Two nickel alloys containing aluminium and chromium are joined and annealed. Chromium falls from 20 to 5 at% across every joint, while the aluminium contents of the two halves differ from couple to couple. The profiles are computed with a constant diffusion matrix, using round values typical of Ni–Cr–Al near 1100 °C.

The Boltzmann–Matano method obtains the aluminium flux $J_1$ from the profile alone:

$$J_1(x)=\frac{1}{2t}\int_{-\infty}^{x}\tilde x\,C_1'(\tilde x)\,d\tilde x .$$

Here $t$ is the annealing time, $x$ is the distance from the Matano plane (here the joint), and $C_1'$ and $C_2'$ are the concentration slopes of Al and Cr. Both slopes drive aluminium, $J_1=-D_{11}C_1'-D_{12}C_2'$. Dividing by $-C_2'$ gives

$$-\frac{J_1}{C_2'}=D_{12}+D_{11}\frac{C_1'}{C_2'} ,$$

so a straight-line fit in panel (b) yields both coefficients.

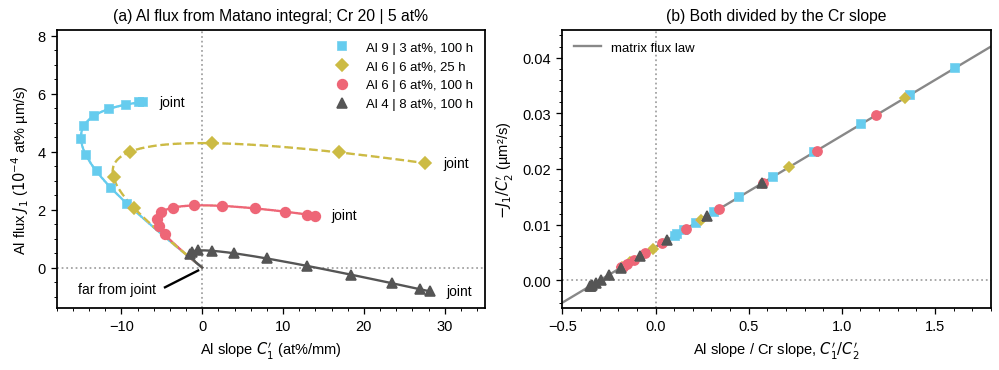

**Question.** The yellow couple was annealed for 25 h, but someone types 100 h into the Matano formula. The profile and the origin are correct. Where do the yellow diamonds now lie in panel (b)?

**A.** Still on the grey line, since couples annealed for different times share that line.

**B.** On a straight line parallel to the grey one, but lower.

**C.** On a straight line a quarter as steep, reaching zero flux at the same slope ratio as the grey line.

**D.** On a curve, since the integral weights distant parts of the profile more heavily.

**Answer: C.**

The time enters only through the factor $1/2t$. Every flux is therefore divided by four, while the two slopes, taken directly from the profile, stay as they were. Each diamond keeps its horizontal position and drops to a quarter of its height: the highest one falls from about 0.033 to about 0.008 µm²/s.

The grey line rises by about 0.030 µm²/s between ratios 0 and 1.5, so $D_{11}\approx0.030/1.5=0.020$ µm²/s. The faulty fit would return 0.005 µm²/s, and $D_{12}$ would be too small by the same factor.

One result survives. Follow the grey line down to the horizontal dotted line, among the dark triangles. At that ratio the two driving terms cancel, and a quarter of zero is still zero. The yellow diamonds stop short of this point, but their faulty line, extended, passes through it. The crossing sits at $-D_{12}/D_{11}$, so the ratio of the coefficients can be read there even if the annealing time is unknown.

**Why the others fail**

**A.** The shared line depends on each flux being calculated with its own time. Compare the yellow and red loops in panel (a): the same couple after a quarter of the time gives a loop twice as wide and twice as high. Flux and slopes grow together, so their quotients agree. With the wrong time, the yellow loop would keep its width but peak at half the height of the red one, and the agreement would be lost.

**B.** A parallel line would mean that $D_{12}$ had changed and $D_{11}$ had not. The time multiplies the whole flux, including both contributions, so the steepness must change too.

**D.** The weighting by distance is real, but $t$ stands outside the integral and rescales all points equally. A misplaced origin is what bends the row. Shifting it by $\delta$ changes the flux by an amount proportional to $\delta$ and to the difference between the local Al content and that of the left end. For the yellow couple this difference is zero at the joint and largest at the aluminium maximum, where its curve in panel (a) crosses zero slope.

The two settings thus leave different traces: a wrong origin distorts the line, while a wrong time leaves it perfectly straight. A good linear fit to one couple cannot reveal the timing error; a second couple with a correctly entered time can.